Power-law weight drift and the residual left by a global gain correction

An analogue flash array stores a weight as the read current of a cell. When the stored charge leaks, the current drifts. One common scale factor can remove the average drift, but it cannot remove the differences between cells. This page derives the drift law and the residual twice, then applies both to a model of a fresh three-dimensional array between 1 ms and 1 s after programming.

1. Premises and notation

The cells are n-channel transistors that store electrons. Gate voltage V_G and drain voltage are the same at every read. The current is subthreshold:

I = I₀ exp[q(V_G − V_T)/(n k_B T)]

Here q > 0 is the elementary charge, V_T the threshold voltage, n the ideality factor and T the temperature. I₀, n and T do not change with time, and n and T are common to all cells. The weight w is proportional to I.

Loss of electrons lowers the threshold. From a reference time t₀ > 0 onwards,

V_T(t) = V_T(t₀) − s ln(t/t₀), with t ≥ t₀

The loss coefficient s is a voltage. It is constant in time for each cell and differs from cell to cell. Further notation:

ℓ = ln(t/t₀)
k = q s/(n k_B T), the drift exponent of a cell
g = w(t)/w(t₀), the drift factor of a cell
⟨…⟩, the average over the population of cells
G = ⟨g⟩, the mean gain
x = g/G, the corrected weight divided by its initial value
R = ⟨(x − 1)²⟩, the residual relative variance

Since ⟨x⟩ = ⟨g⟩/G = 1, R is the variance of x, and R = ⟨x²⟩ − 1.

The exponent k is Gaussian over the population, with mean k̄ and standard deviation σ > 0.

The result to be derived is

w(t) = w(t₀) (t/t₀)^k
R = exp[σ² ln²(t/t₀)] − 1

2. First derivation: compare two times and integrate over the population

Step 1. Divide the current at t by the current at t₀. The factor I₀ and the gate voltage cancel:

g = exp{q[V_T(t₀) − V_T(t)]/(n k_B T)}
  = exp[q s ℓ/(n k_B T)]
  = exp(kℓ)
  = (t/t₀)^k

For s > 0 the exponent is positive, so the weight grows.

Step 2. Write k = k̄ + σz, where z is Gaussian with mean 0 and variance 1. For any real b, completing the square gives

bz − z²/2 = b²/2 − (z − b)²/2

and therefore

⟨exp(bz)⟩ = (1/√(2π)) ∫ exp(bz − z²/2) dz = exp(b²/2)

with the integral taken from −∞ to ∞.

Step 3. Put b = σℓ to obtain the mean gain:

G = exp(k̄ℓ + σ²ℓ²/2)

Step 4. Put b = 2σℓ to obtain the mean square:

⟨g²⟩ = exp(2k̄ℓ + 2σ²ℓ²)

Step 5. Divide by G² = exp(2k̄ℓ + σ²ℓ²). The mean exponent k̄ cancels:

⟨x²⟩ = ⟨g²⟩/G² = exp(σ²ℓ²)

Subtracting 1 gives R = exp(σ²ℓ²) − 1, the stated result.

3. Second derivation: follow the drift in logarithmic time

This route evaluates no exponential average. It finds a differential equation for the residual itself.

Step 1. The threshold falls at the rate dV_T/dt = −s/t. The relative slope of the subthreshold current is

(1/w) ∂w/∂V_T = −q/(n k_B T)

The chain rule multiplies the two, and the minus signs cancel:

dw/dt = k w/t

Because dℓ = dt/t, this is dg/dℓ = kg with g = 1 at ℓ = 0. Separation of variables gives ln g = kℓ, which is the power law.

Step 2. The Gaussian density p(k) satisfies dp/dk = −(k − k̄)p/σ². For a function f(k) that grows no faster than an exponential, as does its derivative, integration by parts has vanishing boundary terms and yields

⟨(k − k̄) f⟩ = σ² ⟨df/dk⟩

Step 3. Apply this identity to f = g at fixed ℓ. From g = exp(kℓ), dg/dk = ℓg, so

dG/dℓ = ⟨kg⟩ = (k̄ + σ²ℓ) G

The relative growth rate of the mean gain, ⟨kg⟩/G = k̄ + σ²ℓ, rises with ℓ.

Step 4. Differentiate x = g/G for one cell:

dx/dℓ = (k − k̄ − σ²ℓ) x

Step 5. Let Q = ⟨x²⟩ = 1 + R. Then

dQ/dℓ = 2⟨(k − k̄)x²⟩ − 2σ²ℓQ

At fixed ℓ, G does not depend on the k of a single cell, so d(x²)/dk = 2ℓx². The identity of step 2 turns the first average into 2σ²ℓQ. Hence

dQ/dℓ = 4σ²ℓQ − 2σ²ℓQ = 2σ²ℓQ

Step 6. At ℓ = 0 every cell has x = 1, so Q = 1. Integration gives ln Q = σ²ℓ², and again

R = exp(σ²ℓ²) − 1

4. What the result says

The mean exponent k̄ is absent from R. The global correction removes the common drift completely and leaves the effect of the spread.

A common factor also leaves the ratio of two weights untouched. For cells i and j that ratio changes by (t/t₀)^(kᵢ − kⱼ), whatever G is.

Without correction, the mean-square relative error is

⟨(g − 1)²⟩ = (G − 1)² + G²R

The first term is the common error and the second the spread, magnified by the gain.

Now take a column that sums products aⱼwⱼ, with fixed inputs aⱼ and fixed initial weights. After correction its error is Σ aⱼwⱼ(t₀)(xⱼ − 1). If the exponents of the cells are independent draws from the population distribution, whatever the inputs and initial weights, the cross terms average to zero and the error variance is R Σ aⱼ²wⱼ(t₀)². For N equal, non-zero products the relative root-mean-square error of the sum is √(R/N).

5. Worked example

The model array is at 300 K. Its assumed parameters are an ideality factor n = 2, a mean loss coefficient of 4 mV and a Gaussian spread of that coefficient of 1 mV. Both voltages are per unit of ℓ. All results below belong to this model.

Exponents: k̄ = 0.0774 and σ = 0.0193.
Logarithmic time at the end of the interval: ℓ = 6.91.
Mean threshold loss: 27.6 mV.

Mean gain and residual √R after each decade of time:

10 ms: G = 1.20, √R = 4.46 %
100 ms: G = 1.43, √R = 8.92 %
1000 ms: G = 1.72, √R = 13.4 %

At the end of the interval R = 0.0180. The uncorrected root-mean-square error is 75.8 %, and the correction lowers it to 13.4 %. For a column of 64 equal products with exponents drawn independently from the population, the corrected sum has a relative root-mean-square error of 1.68 %.

How much of the weight error does the global correction remove as the array drifts? The relative root-mean-square error of the weights is plotted against time with and without the correction, for T = 300 K, n = 2, a mean loss coefficient of 4 mV and a spread of 1 mV. Both errors start from zero at t₀ and grow with time, but the corrected one stays far below the uncorrected one.

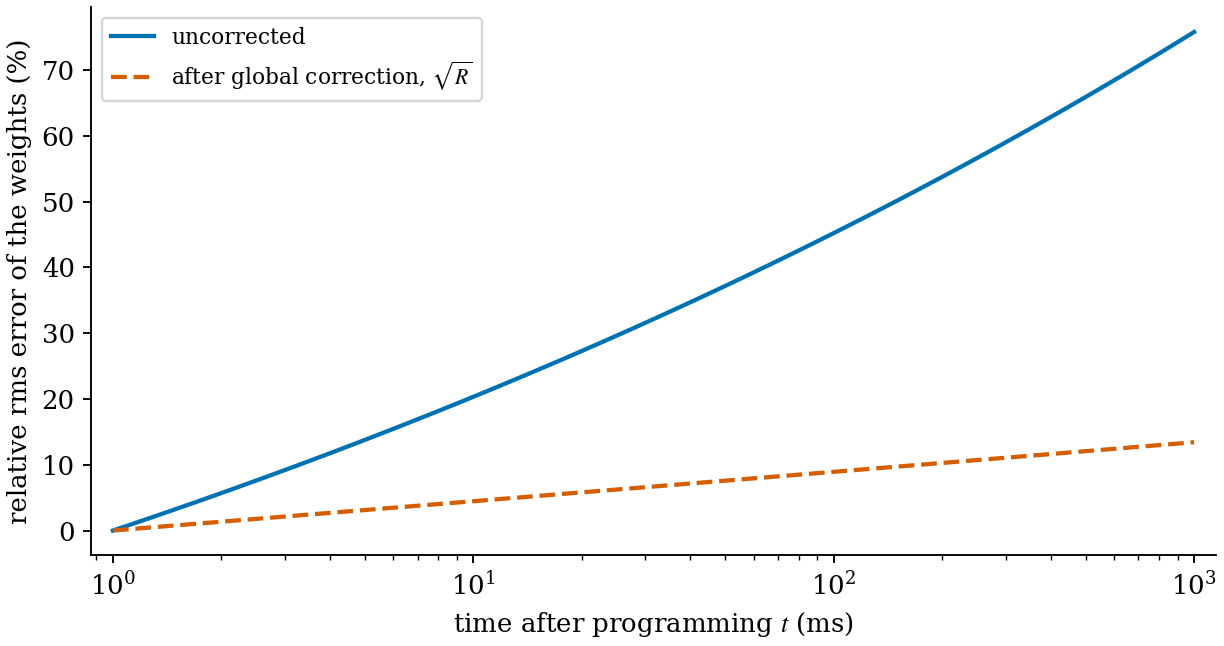

6. What each route assumes

Both routes assume:
- fixed read voltages, with n and T constant in time and common to all cells;

- a Gaussian distribution of k over the population;
- a gain G equal to the population mean of g. The ratio of mean currents ⟨w(t)⟩/⟨w(t₀)⟩ equals this G if k is independent of the initial weight.

The first route also assumes:
- the exponential current law at the two thresholds that are compared;
- the logarithmic threshold loss between t₀ and the chosen t. The path taken between these two times does not enter.

The second route also assumes:
- the loss rate s/t at every moment from t₀ to t, with s constant in time for each cell;
- the constant relative slope −q/(n k_B T) at every threshold passed on the way;
- that the derivative with respect to ℓ may be taken inside the population average. This holds here because a Gaussian density times a polynomial and an exponential in k is integrable, uniformly over any finite range of ℓ.

The first route therefore needs information at two times, while the second needs the drift law throughout the interval.